# Threshold-voltage drift of an a-Si:H transistor as a mixture of exponentials

## Problem

A model n-channel thin-film transistor with a channel of hydrogenated amorphous silicon (a-Si:H) is held at constant gate bias and constant temperature from time $t=0$. Its threshold voltage drifts because sites at the interface between the channel and the gate dielectric capture electrons. The model rests on three premises.

1. The sites form a sheet of areal density $N_s$ at the interface. All are neutral at $t=0$, and each can take one electron, of charge $-q$.
2. Each site charges independently and irreversibly at a constant rate $k>0$, that is, with a time constant $\tau=1/k$. The rate may differ from site to site, and it does not depend on the charge already stored.
3. The fraction of sites still neutral at time $t$ is the stretched exponential

$$f(t)=\exp\left[-(t/\tau_0)^b\right],\qquad \tau_0>0,\quad b>0. \tag{1}$$

The device parameters are assumed round values, so every numerical result below belongs to this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Areal density of sites | $N_s$ | 10¹² cm⁻² |
| Thickness of the gate dielectric | $d$ | 300 nm |
| Relative permittivity of the dielectric | $\varepsilon_r$ | 7 |
| Time scale of the drift | $\tau_0$ | 10⁸ s |
| Stretching exponent | $b$ | 0.5 |

The transistor has to spend a service time $t_s$ = 4 × 10⁶ s (1110 hours, with one hour equal to 3600 s) under this bias. During that time its threshold may move by at most $V_{\mathrm{lim}}$ = 1 V.

**(a)** Express the threshold shift through the distribution of rates, and find its saturation value.

**(b)** Find all exponents $b$ for which premises 2 and 3 are compatible.

**(c)** Derive the moments $\langle\tau^n\rangle$, and evaluate the mean and the standard deviation of the time constants.

**(d)** Derive the density of rates for $b=1/2$.

**(e)** Find the shift at the end of service, the time at which the limit is reached, and the contribution of each decade of time constants.

**(f)** The transistor may be pre-stressed at the same bias and temperature, with the allowed drift counted from the end of the pre-stress. Find the shortest pre-stress that meets the limit.

## Solution

### (a) From site kinetics to volts

By premise 2, the probability $p$ that a given site is still neutral obeys $dp/dt=-kp$ with $p(0)=1$, so $p=e^{-kt}$. Let $\rho(k)\,dk$ be the fraction of sites with rates between $k$ and $k+dk$. The density $\rho$ has the unit of seconds, is non-negative and integrates to one. We allow it to contain delta functions, so that it stands for any probability distribution of rates. Angle brackets denote averages over this distribution.

Averaging over the sites gives

$$f(t)=\left\langle e^{-kt}\right\rangle=\int_0^\infty \rho(k)\,e^{-kt}\,dk. \tag{2}$$

The neutral fraction is therefore the Laplace transform of the rate density.

At time $t$ the sheet holds the charge $-qN_s[1-f(t)]$ per unit area. To bring the channel back to its threshold condition, the gate must supply an equal and opposite charge through the capacitance per unit area $C_i=\varepsilon_r\varepsilon_0/d$. The threshold shift is thus positive:

$$\Delta V(t)=\Delta V_\infty\,[1-f(t)],\qquad \Delta V_\infty=\frac{qN_s}{C_i}. \tag{3}$$

The data give $C_i$ = 20.7 nF/cm² and $qN_s$ = 160 nC/cm². Their ratio is the saturation shift, $\Delta V_\infty$ = **7.76 V**.

### (b) Which exponents describe a population of sites?

The question is whether the function (1) can be written in the form (2) with $\rho\ge 0$. For $t>0$ we may differentiate (2) under the integral sign any number of times:

$$(-1)^j\,\frac{d^jf}{dt^j}=\int_0^\infty k^j\rho(k)\,e^{-kt}\,dk\;\ge 0,\qquad j=0,1,2,\dots \tag{4}$$

A smooth function whose derivatives alternate in sign in this way for all $t>0$ is called *completely monotone*. Equation (4) shows that the property is necessary.

Bernstein's theorem states that it is also sufficient. If $f$ is continuous for $t\ge0$, completely monotone for $t>0$ and has $f(0)=1$, then it is the Laplace transform of one unique probability distribution on $k\ge0$. The function (1) is continuous and starts at one, so it remains to check the signs of its derivatives.

Put $x=t/\tau_0$, which changes none of these signs, and write $f=e^{-g}$ with $g=x^b$. Define

$$A_j=(-1)^j\frac{d^jf}{dx^j},\qquad B_m=(-1)^m\frac{d^{m+1}g}{dx^{m+1}}.$$

**Case $0<b\le1$.** Direct differentiation gives $B_0=b\,x^{b-1}$ and, for $m\ge1$,

$$B_m=b\,(1-b)(2-b)\cdots(m-b)\,x^{b-1-m}.$$

No factor is negative, so $B_m\ge0$ for every $m$. Now differentiate the relation $df/dx=-(dg/dx)\,f$ a further $j$ times with the Leibniz rule, and multiply by $(-1)^{j+1}$:

$$A_{j+1}=\sum_{m=0}^{j}\binom{j}{m}B_m\,A_{j-m}. \tag{5}$$

We start from $A_0=f>0$. If $A_0,\dots,A_j$ are non-negative, then every term of (5) is non-negative, and so is $A_{j+1}$. By induction $f$ is completely monotone, and Bernstein's theorem supplies the distribution. Since $f\to0$ as $t\to\infty$, this distribution has no weight at $k=0$, in agreement with premise 2.

**Case $b>1$.** The second derivative is

$$A_2=b\,x^{b-2}\left[b\,x^b-(b-1)\right]e^{-x^b}. \tag{6}$$

It is negative for $0<x^b<(b-1)/b$, which contradicts (4). By (3), the threshold drift would speed up during this interval, whereas the drift from any population of constant-rate sites slows down.

The stretched exponential is therefore a positive mixture of exponentials **if and only if $0<b\le1$**. At $b=1$ the mixture reduces to a single rate, $\rho(k)=\delta(k-1/\tau_0)$. The assumed value $b=1/2$ lies in the allowed range.

### (c) Moments from the Mellin transform

The moments can be found without knowing $\rho$. For real $n>0$, take the Mellin transform of $f$,

$$M(n)=\int_0^\infty t^{n-1}f(t)\,dt,$$

and evaluate it in two ways.

First insert the mixture (2). The integrand is non-negative, so Tonelli's theorem allows the two integrations to be exchanged. With $\int_0^\infty t^{n-1}e^{-kt}\,dt=\Gamma(n)\,k^{-n}$ and $\tau=1/k$,

$$M(n)=\Gamma(n)\int_0^\infty \rho(k)\,k^{-n}\,dk=\Gamma(n)\,\langle\tau^n\rangle.$$

Next insert the explicit form (1) and substitute $y=(t/\tau_0)^b$, for which $t^{n-1}dt=(\tau_0^n/b)\,y^{n/b-1}dy$:

$$M(n)=\frac{\tau_0^n}{b}\int_0^\infty y^{n/b-1}e^{-y}\,dy=\frac{\tau_0^n}{b}\,\Gamma(n/b).$$

Equating the two expressions gives

$$\boxed{\langle\tau^n\rangle=\tau_0^n\,\frac{\Gamma(n/b)}{b\,\Gamma(n)}}\qquad n>0,\quad 0<b\le1. \tag{7}$$

For $b=1/2$ the first two moments and the standard deviation are:

- Mean: $\langle\tau\rangle=2\,\Gamma(2)\,\tau_0=2\tau_0$ = **2.00 × 10⁸ s**.
- Second moment: $\langle\tau^2\rangle=2\,\Gamma(4)\,\tau_0^2=12\,\tau_0^2$ = 1.20 × 10¹⁷ s².
- Standard deviation: $\sqrt{\langle\tau^2\rangle-\langle\tau\rangle^2}=\sqrt8\,\tau_0$ = **2.83 × 10⁸ s**.

The standard deviation exceeds the mean, and the parameter $\tau_0$ is half the mean time constant.

The mean *rate* follows from (4) with $j=1$ in the limit $t\to0$:

$$\langle k\rangle=\lim_{t\to0^+}\frac{b}{\tau_0}\left(\frac{t}{\tau_0}\right)^{b-1}f(t).$$

This limit is infinite for $b<1$. The drift curve then starts with a vertical tangent, although every moment (7) is finite.

### (d) The rate density for $b=1/2$

Legendre's duplication formula,

$$\Gamma(2n)=\frac{2^{2n-1}}{\sqrt\pi}\,\Gamma(n)\,\Gamma\!\left(n+\tfrac12\right),$$

turns (7) into

$$\langle\tau^n\rangle=2\tau_0^n\,\frac{\Gamma(2n)}{\Gamma(n)}=(4\tau_0)^n\,\frac{\Gamma\!\left(n+\tfrac12\right)}{\sqrt\pi}.$$

Introduce the dimensionless time constant $u=\tau/(4\tau_0)$, and write the remaining gamma function as Euler's integral:

$$\langle u^n\rangle=\int_0^\infty u^n\,\frac{e^{-u}}{\sqrt{\pi u}}\,du.$$

By the uniqueness theorem for the Mellin transform, two distributions on the positive axis coincide if their moments are finite and equal for all real $n$ in an interval. The density of $u$ is therefore

$$w(u)=\frac{e^{-u}}{\sqrt{\pi u}}. \tag{8}$$

To return to rates, use $u=1/(4k\tau_0)$ and $|du/dk|=1/(4k^2\tau_0)$. Then $\rho(k)=w(u)\,|du/dk|$ becomes

$$\boxed{\rho(k)=\frac{1}{2\sqrt{\pi\tau_0}\;k^{3/2}}\,\exp\left(-\frac{1}{4k\tau_0}\right)} \tag{9}$$

The prefactor has the unit $\mathrm{s}^{-1/2}\,\mathrm{s}^{3/2}=\mathrm{s}$, as a density of rates must. The exponential cuts off the slow sites. On the fast side $\rho$ falls as $k^{-3/2}$, so the integrand of $\langle k\rangle$ falls as $k^{-1/2}$, which reproduces the divergence found in (c).

For counting sites it is convenient to put $v=\sqrt u$, so that $w\,du=(2/\sqrt\pi)\,e^{-v^2}dv$. The fraction of sites with time constants below a chosen value $\tau_c$ is then

$$P(\tau_c)=\operatorname{erf}\left(\frac12\sqrt{\frac{\tau_c}{\tau_0}}\right). \tag{10}$$

Setting $P=1/2$ gives the median time constant, 9.10 × 10⁷ s, which is 0.910 times $\tau_0$.

### (e) Drift during service

The reduced service time is $x_s=t_s/\tau_0$ = 0.0400. Equations (1) and (3) give

$$\Delta V(t_s)=\Delta V_\infty\left(1-e^{-\sqrt{x_s}}\right).$$

Numerically, $\Delta V(t_s)$ = 7.76 V × 0.181 = **1.41 V**. This exceeds the limit, so a transistor without pre-stress fails the requirement.

The limit is reached when the charged fraction equals $r=V_{\mathrm{lim}}/\Delta V_\infty$ = 0.129. Solving $1-f(t)=r$ for the time gives

$$t_{\mathrm{lim}}=\tau_0\left[-\ln(1-r)\right]^{1/b}. \tag{11}$$

With $b=1/2$ this is $t_{\mathrm{lim}}$ = **1.91 × 10⁶ s**, or 529 hours. That is 0.953 % of the mean time constant.

To see which sites supply the shift, note that a site has charged by the end of service with probability $1-e^{-kt_s}$, where $kt_s=x_s/(4v^2)$. The sites with time constants between $\tau_1$ and $\tau_2$ therefore contribute

$$\Delta V_{12}=\Delta V_\infty\,\frac{2}{\sqrt\pi}\int_{v_1}^{v_2}e^{-v^2}\left[1-e^{-x_s/(4v^2)}\right]dv,\qquad v_i=\frac12\sqrt{\frac{\tau_i}{\tau_0}}. \tag{12}$$

In the table, the shares of sites come from differences of (10), and the voltages from numerical integration of (12).

| Range of $\tau/\tau_0$ | Share of sites (%) | Areal density (cm⁻²) | Shift at $t_s$ (V) |
|---|---|---|---|
| below $10^{-3}$ | 1.78 | 1.78 × 10¹⁰ | 0.138 |
| $10^{-3}$ to $10^{-2}$ | 3.85 | 3.85 × 10¹⁰ | 0.298 |
| $10^{-2}$ to $10^{-1}$ | 12.1 | 1.21 × 10¹¹ | 0.589 |
| $10^{-1}$ to $1$ | 34.4 | 3.44 × 10¹¹ | 0.319 |
| $1$ to $10$ | 45.4 | 4.54 × 10¹¹ | 0.0606 |
| above $10$ | 2.53 | 2.53 × 10¹⁰ | 6.11 × 10⁻⁴ |

The last column adds up to 1.41 V, equal to the shift obtained directly from (1). The largest contribution comes from the decade that contains the service time. Sites with $\tau<\tau_0/10$ make up 17.7 % of the population but supply 73.0 % of the shift.

Which part of the population has charged by the end of service? For $b=1/2$ and $\tau_0$ = 10⁸ s, the plot shows the saturation shift per decade of time constants, $\Delta V_\infty\ln(10)\,u\,w(u)$, and the part of it reached at $t_s$ = 4 × 10⁶ s; the areas under the two curves, counted in decades, are 7.76 V and 1.41 V. The curves coincide for $\tau\ll t_s$, where every site has charged, and the contribution to the drift peaks near $t_s$, while the much more numerous sites around $\langle\tau\rangle=2\tau_0$ are still almost all neutral.

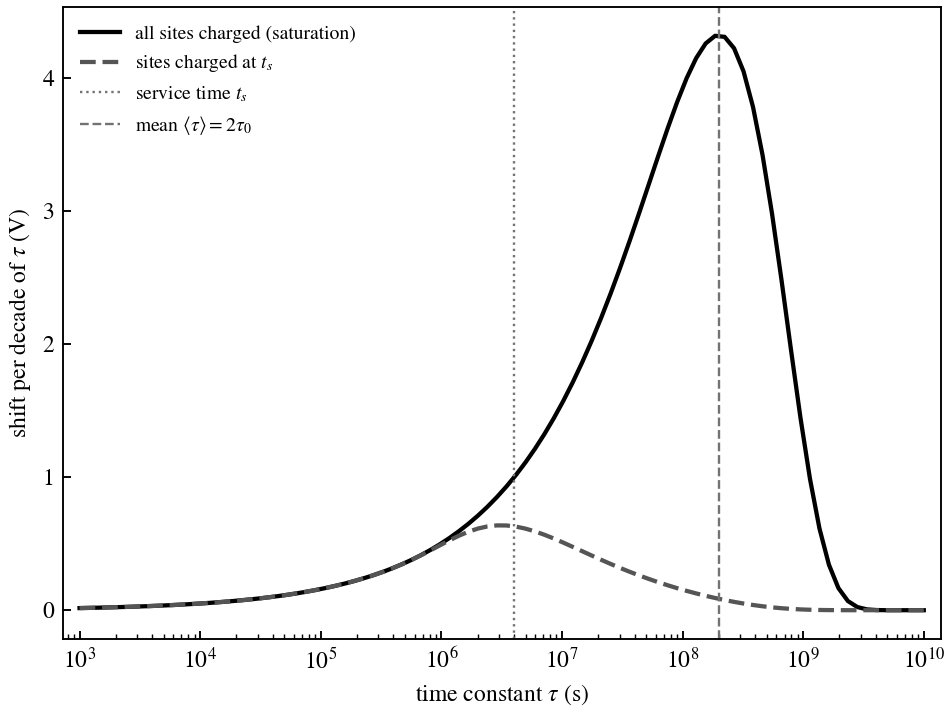

### (f) The shortest pre-stress

After a pre-stress of duration $t_p$, the further drift during service is $\delta V=\Delta V(t_p+t_s)-\Delta V(t_p)$. By (2) and (3),

$$\delta V(t_p)=\Delta V_\infty\int_0^\infty\rho(k)\,e^{-kt_p}\left(1-e^{-kt_s}\right)dk. \tag{13}$$

The factor $e^{-kt_p}$ is the probability that a site is still neutral when service begins. Because $\rho\ge0$ and all rates are positive, $\delta V$ decreases continuously and strictly with $t_p$, and it tends to zero. It starts above $V_{\mathrm{lim}}$, as (e) showed. The equation $\delta V(t_p)=V_{\mathrm{lim}}$ therefore has a single root, and every longer pre-stress also meets the limit.

For $b=1/2$, put $\sigma=\sqrt{t_p/\tau_0}$. The condition $f(t_p)-f(t_p+t_s)=r$ then reads

$$e^{-\sigma}-e^{-\sqrt{\sigma^2+x_s}}=r. \tag{14}$$

Its numerical solution is $\sigma$ = 0.0618. The shortest pre-stress is $t_p=\sigma^2\tau_0$ = **3.82 × 10⁵ s**, or 106 hours.

This pre-stress charges a fraction $1-e^{-\sigma}$ = 5.99 % of the sites, so service begins with the threshold raised by 0.465 V. The drift during service falls from 1.41 V to 1 V, a reduction of 28.9 %.

For a single rate $1/\tau_0$, equation (13) shows that the same pre-stress would reduce the service drift by the fraction $1-e^{-t_p/\tau_0}$ = 0.381 %. The larger reduction at $b=1/2$ comes from the fast side of the density (9), where the factor $e^{-kt_p}$ removes sites that would otherwise have charged during service.